When free electrons leave a semiconductor, the charged impurities that remain are less well screened. How much more strongly does each of them then scatter? The model sample here is phosphorus-doped silicon exposed to hydrogen, which either captures an electron and becomes H⁻ or binds to a phosphorus ion as a neutral PH pair. The mobilities come from a calculation with Debye-screened ions and lattice vibrations, in which the hydrogen is spread evenly and the ions sit at random places.

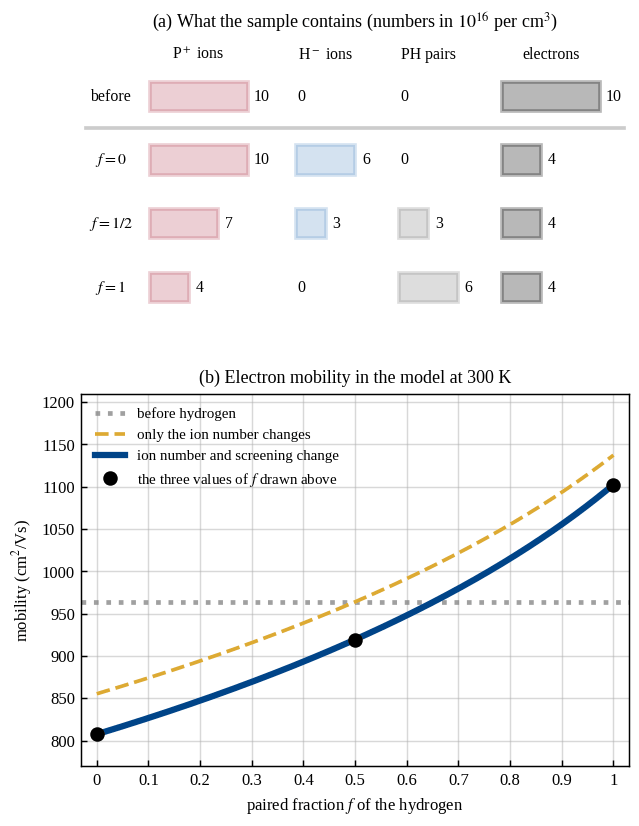

**Fixed screening.** Start with the electron column in panel (a). Below the grey line its bars are all equal: however the hydrogen divides itself between ions and pairs, the same number of electrons is left to screen. The paired fraction $f$ therefore changes the number of ions without changing the screening.

**Counting the ions.** Both signs of charge scatter, and in this model equally, so add the P⁺ and H⁻ bars in each row. Every pair formed removes two ions, one of each sign. In units of $10^{16}$ cm⁻³, the total is

$$N = 16 - 12f .$$

The horizontal axis of panel (b) is thus also an ion counter, running downwards from left to right.

**A reference curve.** The dashed yellow curve is a thought experiment: the ion number changes, but the screening stays as it was before hydrogen. It meets the dotted line where $N$ is back to its original 10. The solid blue curve adds the real loss of electrons, and it needs more pairing to reach the same height.

**The estimate.** Lattice scattering is the same before and after treatment. Where the blue curve crosses the dotted line, the ions must therefore have the same overall effect on mobility as the original 10 did. I read the crossing at $f = 0.65 \pm 0.01$, so

$$N = 16 - 12 \times 0.65 = 8.2 \pm 0.1 .$$

These 8.2 weakly screened ions do the work of 10 well-screened ones. The scattering strength per ion, averaged over the electrons' energies, has grown by the factor

$$s = \frac{10}{8.2} = 1.22 \pm 0.02 .$$

**A test at other heights.** If $s$ really belongs to each ion, it should not depend on how many ions there are. Begin at the left end of the dashed curve, where $N = 16$, and move horizontally to the blue one. Convert the $f$ you land on into an ion number and divide 16 by it. Then begin at the right-hand black dot, where $N = 4$, move left to the dashed curve, and divide the ion number there by 4. The second step is only about a third as long as the first, yet both ratios lie within a few hundredths of 1.22. The gap between the curves narrows in $f$ because a fixed percentage of fewer ions is a smaller number of ions.

**Why the factor is so small.** The electron density has fallen by a factor of 2.5. The Debye length, which sets the reach of a screened ion, varies as the inverse square root of that density, so it has grown by $\sqrt{2.5} = 1.58$. If an ion scattered like a disc of this radius, its strength would have risen 2.5-fold. The estimate gives 22%. The added reach lies far from the ion, where electrons are deflected only slightly and lose little forward momentum. For most of the electrons that matter here, the scattering strength grows roughly as the logarithm of the reach.

The reading error of 0.02 is not the whole uncertainty. At these densities the screened regions of neighbouring ions overlap. If the reach is cut off at half the ion spacing instead, the scattering depends on the ion number alone and $s$ becomes 1. The model also puts the starting mobility above that of real silicon, roughly 700 to 800 cm²/Vs at this doping. The 22% therefore measures what Debye screening contributes to this model, and a sample could show less.